\section*{Critical inertia for powder capture by scrubber droplets}

\paragraph{Problem.}
Gas carrying alumina agglomerates flows at $U=5~\mathrm{m\,s^{-1}}$ past a spray droplet of radius $R=0.5~\mathrm{mm}$. Two agglomerate diameters occur, $d_1=1000~\mathrm{nm}$ and $d_2=3000~\mathrm{nm}$. The assumed model parameters are an effective agglomerate density $\rho=1000~\mathrm{kg\,m^{-3}}$, a gas viscosity $\mu=1.8 \times 10^{-5}~\mathrm{Pa\,s}$ and a slip length $\ell=170~\mathrm{nm}$.

The droplet is a rigid sphere at rest in steady potential flow. Agglomerates are spheres for drag and points for contact. They are released on the upstream axis with the local gas velocity, and the only force on them is the drag $3\pi\mu d\,v_{\rm rel}/(1+\ell/d)$, where $v_{\rm rel}$ is the speed relative to the gas.

(a) Find the condition for reaching the surface in finite time. (b) Find the critical diameter. (c) Decide the fate of both sizes, and find the arrival time of the larger one for release very close to the surface.

\paragraph{Solution, comment 1: where the factor 3 comes from.}
Let $x$ be the distance from the surface and $\xi=x/R$. On the upstream axis the gas moves inward at speed $Ug$, with
\begin{equation}
g(\xi)=1-\frac{1}{(1+\xi)^3},\qquad
G(\xi)=\frac{g}{\xi}=\frac{3+3\xi+\xi^2}{(1+\xi)^3}.
\end{equation}
Since
\begin{equation}
G'(\xi)=-\frac{6+4\xi+\xi^2}{(1+\xi)^4}<0,
\end{equation}
$G$ rises towards 3 as $\xi\to0$. Near the surface the gas velocity is therefore $-ax$ with $a=3U/R$.

\paragraph{Comment 2: one equation decides arrival.}
Dividing the mass $\pi\rho d^3/6$ by the drag coefficient gives the relaxation time
\begin{equation}
\tau=\frac{\rho\,d(d+\ell)}{18\mu},\qquad S=\frac{\tau U}{R}.
\end{equation}
With $\theta=Ut/R$ and inward particle speed $Uw$, the motion obeys $d\xi/d\theta=-w$ and $S\,dw/d\theta=g-w$. The ratio $q=w/\xi$ then satisfies
\begin{equation}
\frac{dq}{d\theta}=q^2-\frac{q-G}{S}.
\end{equation}
Release with the gas means $q_0=G(\xi_0)<3$.

\paragraph{Comment 3: why weak inertia never arrives.}
For $S\le 1/12$ the equation $Sk^2-k+3=0$ has real roots. The smaller one is
\begin{equation}
k=\frac{1-\sqrt{1-12S}}{2S},
\end{equation}
and $k=3+Sk^2>3$. At $q=k$ the rate is $dq/d\theta=(G-3)/S<0$, so $q$ cannot climb past $k$. Hence
\begin{equation}
\xi(\theta)\ge\xi_0e^{-k\theta}>0
\end{equation}
at every finite time. This covers the whole axis, not just the linear layer.

\paragraph{Comment 4: why stronger inertia does arrive.}
If $w=g$, then $d(w-g)/d\theta=g'w>0$, so the particle never becomes slower than the gas. It therefore reaches any positive $\xi$ in finite time. For $S>1/12$, choose $\xi_1>0$ with $G_1=G(\xi_1)>1/(4S)$. Inside $\xi_1$,
\begin{equation}
\frac{dq}{d\theta}\ge\left(q-\frac{1}{2S}\right)^2+\frac{4SG_1-1}{4S^2}.
\end{equation}
The last term is positive, so $q$ diverges in finite time. At $w=1$ the drag gives $dw/d\theta<0$, so $w$ stays below 1, and the divergence means $\xi=w/q\to0$. The answer to (a) is
\begin{equation}
\frac{\tau U}{R}>\frac{1}{12}\quad\Longleftrightarrow\quad a\tau>\frac14 .
\end{equation}

\paragraph{Comment 5: why the release is part of the premise.}
In the linear field, $G=3$. For $S<1/12$, a particle thrown inward with $q_0$ above the larger root of $Sk^2-k+3=0$ has growing $q$ and arrives despite its weak inertia.

\paragraph{Comment 6: the critical diameter.}
Setting $\tau=R/(12U)$ gives $d_c(d_c+\ell)=D^2$, with
\begin{equation}
D^2=\frac{3\mu R}{2\rho U}=2.70 \times 10^{6}~\mathrm{nm^2}.
\end{equation}
The positive root answers (b):
\begin{equation}
d_c=\frac{-\ell+\sqrt{\ell^2+4D^2}}{2}=1560~\mathrm{nm}.
\end{equation}

\paragraph{Comment 7: the two sizes.}
The relaxation times and inertia parameters are
\begin{align}
\tau_1&=0.00361~\mathrm{ms}, & S_1&=0.0361,\\
\tau_2&=0.0294~\mathrm{ms}, & S_2&=0.294.
\end{align}
Against $1/12=0.0833$, the smaller agglomerate fails and the larger one arrives. For release at $\xi_0\to0$, $G=3$ and $q_0=3$. Integrating $d\theta=dq/(dq/d\theta)$ from $q=3$ to infinity gives, with $s=\sqrt{12S_2-1}$,
\begin{equation}
t_2=\frac{2\tau_2}{s}\left[\frac{\pi}{2}+\arctan\frac{1-6S_2}{s}\right]=0.0415~\mathrm{ms}.
\end{equation}
The starting distance has cancelled.

How does the remaining distance to the surface shrink for the two sizes? The plot shows $\xi/\xi_0$ against time for release with the gas at $\xi_0\to0$, with $U=5~\mathrm{m\,s^{-1}}$, $R=0.5~\mathrm{mm}$ and the assumed model parameters held fixed. The larger agglomerate reaches the surface at $t_2$, after which its curve is drawn at zero, while the smaller one keeps approaching without arriving.

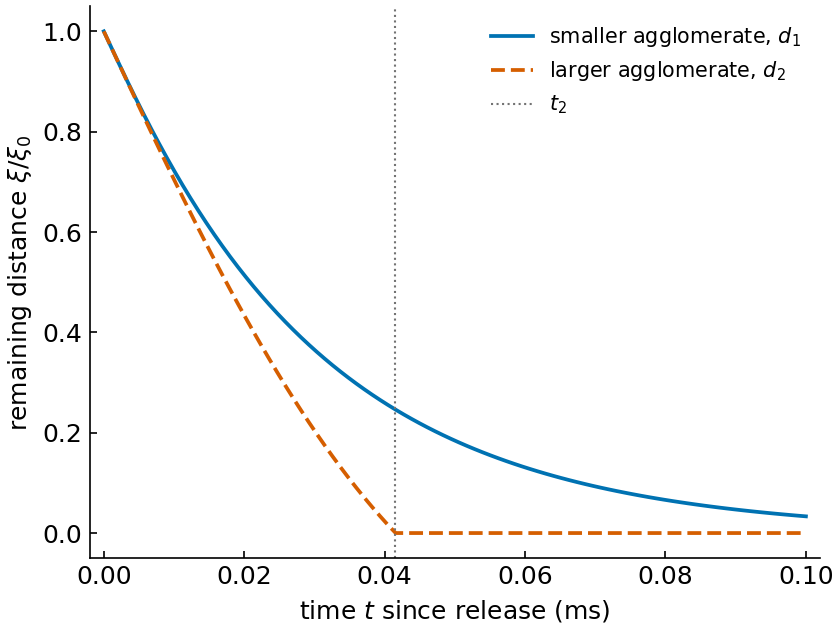

\paragraph{Comment 8: what failure means for a body of finite size.}
The threshold concerns the particle's centre. A sphere of diameter $d$ touches the droplet at $\xi=d/(2R)>0$, which comment 4 shows is reached in finite time for any $S>0$. On the axis, the smaller agglomerate thus still makes contact through its size; what it lacks is the inertia to carry its centre to $x=0$.